\section*{Exponential loss of superlattice contrast}

\subsection*{Statement}

In a multilayer of period $L$ along $x$, let $u(x,t)$ be the Ga share of the Ga and Al atoms. If $u$ obeys the diffusion equation with an interdiffusivity $D$ that is independent of position, time and composition,
\begin{equation}
\frac{\partial u}{\partial t}=D\,\frac{\partial^2 u}{\partial x^2},
\label{eq:diff}
\end{equation}
and keeps the period $L$, then each Fourier coefficient $u_j$ of $u=\sum_j u_j(t)\,e^{2\pi i jx/L}$ decays independently:
\begin{equation}
u_j(t)=u_j(0)\,e^{-j^2\theta},\qquad \theta=\frac{4\pi^2Dt}{L^2}.
\label{eq:general}
\end{equation}
The mean $u_0$ is conserved, the fundamental decays as $e^{-\theta}$, and harmonic $j$ has an exponent $j^2$ times as large.

\subsection*{Two-harmonic model}

Consider an InGaAs--InAlAs multilayer lattice matched to InP. The model takes the In fraction as uniform and the strain as zero at every composition, so that Ga--Al interchange is the one process. With $\varphi=2\pi x/L$, the initial profile contains two harmonics:
\begin{equation}
u(x,0)=\frac12+\frac{9}{16}\cos\varphi-\frac1{16}\cos3\varphi .
\label{eq:init}
\end{equation}
It equals 1 (InGaAs) at $x=0$ and 0 (InAlAs) at $x=L/2$. Its solution is
\begin{equation}
u(x,t)=\frac12+\frac{9}{16}e^{-\theta}\cos\varphi-\frac1{16}e^{-9\theta}\cos3\varphi ,
\label{eq:model}
\end{equation}
and the contrast $C=u(0,t)-u(L/2,t)$ is
\begin{equation}
C(\theta)=\frac{9e^{-\theta}-e^{-9\theta}}{8}.
\label{eq:contrast}
\end{equation}

\subsection*{Numbers}

For a period of 10 nm and an assumed $D$ of 10⁻¹⁷ cm$^2$/s, the fundamental falls by a factor $e$ in 2530 s and the third harmonic in 281 s. The last column gives the contrast $C_{\mathrm s}$ of a stack with sharp interfaces, derived below.

\begin{center}
\begin{tabular}{rccccc}
$t$ (s) & $\theta$ & $e^{-\theta}$ & $e^{-9\theta}$ & $C$ & $C_{\mathrm s}$\\
\hline
600 & 0.237 & 0.789 & 0.119 & 0.873 & 0.955\\
1800 & 0.711 & 0.491 & 0.00167 & 0.553 & 0.625\\
3600 & 1.42 & 0.241 & 2.79 × 10⁻⁶ & 0.272 & 0.307
\end{tabular}
\end{center}

\subsection*{Proof of the general statement}

The coefficient is $u_j=L^{-1}\int_0^L u\,e^{-2\pi i jx/L}\,dx$. Differentiate it in time, insert \eqref{eq:diff}, and integrate by parts twice. The boundary terms cancel because $u$ and $\partial u/\partial x$ have period $L$. Each integration moves one derivative onto the exponential, which leaves
\begin{equation}
\frac{du_j}{dt}=\frac DL\int_0^L u\,\frac{\partial^2}{\partial x^2}e^{-2\pi i jx/L}\,dx
=-\frac{4\pi^2j^2D}{L^2}\,u_j .
\end{equation}
Integration from the initial value gives \eqref{eq:general}.

\subsection*{Proof for the model}

The profile \eqref{eq:init} has harmonics 1 and 3, so \eqref{eq:general} multiplies their amplitudes by $e^{-\theta}$ and $e^{-9\theta}$. This is \eqref{eq:model}. Both cosines equal $1$ at $x=0$ and $-1$ at $x=L/2$, so the contrast is twice the sum of the two amplitudes, which is \eqref{eq:contrast}.

This $C$ is also the difference between the maximum and the minimum of the profile. With $\sin3\varphi=3\sin\varphi-4\sin^3\varphi$,
\begin{equation}
\frac{\partial u}{\partial\varphi}=-\frac{3}{16}\sin\varphi
\left[3\left(e^{-\theta}-e^{-9\theta}\right)+4e^{-9\theta}\sin^2\varphi\right].
\end{equation}
The bracket is nonnegative for $\theta\ge0$, so $u$ falls monotonically from $\varphi=0$ to $\varphi=\pi$. The profile is even in $\varphi$, so the other half period mirrors this one.

\subsection*{Contrast compared with the fundamental}

The logarithmic decay rate of the contrast, in units of the rate of the fundamental, is
\begin{equation}
-\frac{d\ln C}{d\theta}=\frac{9\left(1-e^{-8\theta}\right)}{9-e^{-8\theta}} .
\label{eq:rate}
\end{equation}
It starts at 0, stays below 1, and tends to 1 as $\theta\to\infty$. The contrast therefore becomes a single exponential, $C\to\frac98e^{-\theta}$, once the third harmonic has died out.

Setting $C=e^{-\theta}$ from the start would assign the model an apparent interdiffusivity $-L^2\ln C/(4\pi^2t)$. At 600 s this is 5.74 × 10⁻¹⁸ cm$^2$/s, below the true $D$. The ratio of two later contrasts removes the prefactor:
\begin{equation}
D_{23}=\frac{L^2}{4\pi^2}\,\frac{\ln\left[C(t_2)/C(t_3)\right]}{t_3-t_2}.
\end{equation}
With $t_2$ = 1800 s and $t_3$ = 3600 s, $D_{23}/D$ = 0.9995.

\subsection*{Comparison with a sharp stack}

Let equal layers have $u=1$ for $|\varphi|<\pi/2$ and $u=0$ in the rest of the period. The cosine amplitudes are $2\sin(j\pi/2)/(j\pi)$, which vanish for even $j$. Applying \eqref{eq:general} to each odd harmonic gives, for $t>0$,
\begin{equation}
C_{\mathrm s}(\theta)=\frac4\pi\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\,e^{-(2m+1)^2\theta}.
\label{eq:sharp}
\end{equation}
As $\theta\to\infty$ the term $m=0$ remains, and $C_{\mathrm s}/C\to32/(9\pi)$ = 1.132. The initial shape sets the prefactor; the period and $D$ set the final exponential rate, which both profiles share.

The contrast is plotted on a logarithmic scale against $\theta$ for the sharp stack and the two-harmonic model, with the single exponential $e^{-\theta}$ for comparison. Both contrasts fall slowly at first, the sharp stack holding out longer, and then run as straight lines parallel to $e^{-\theta}$ and above it.

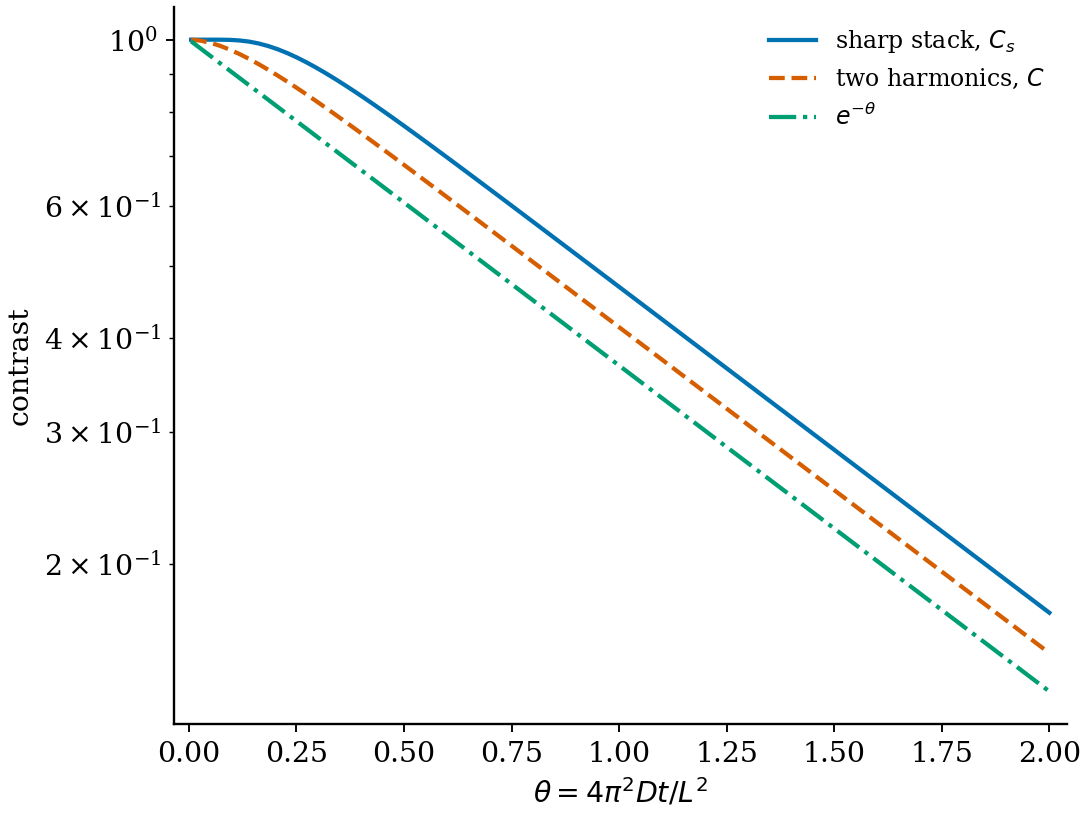

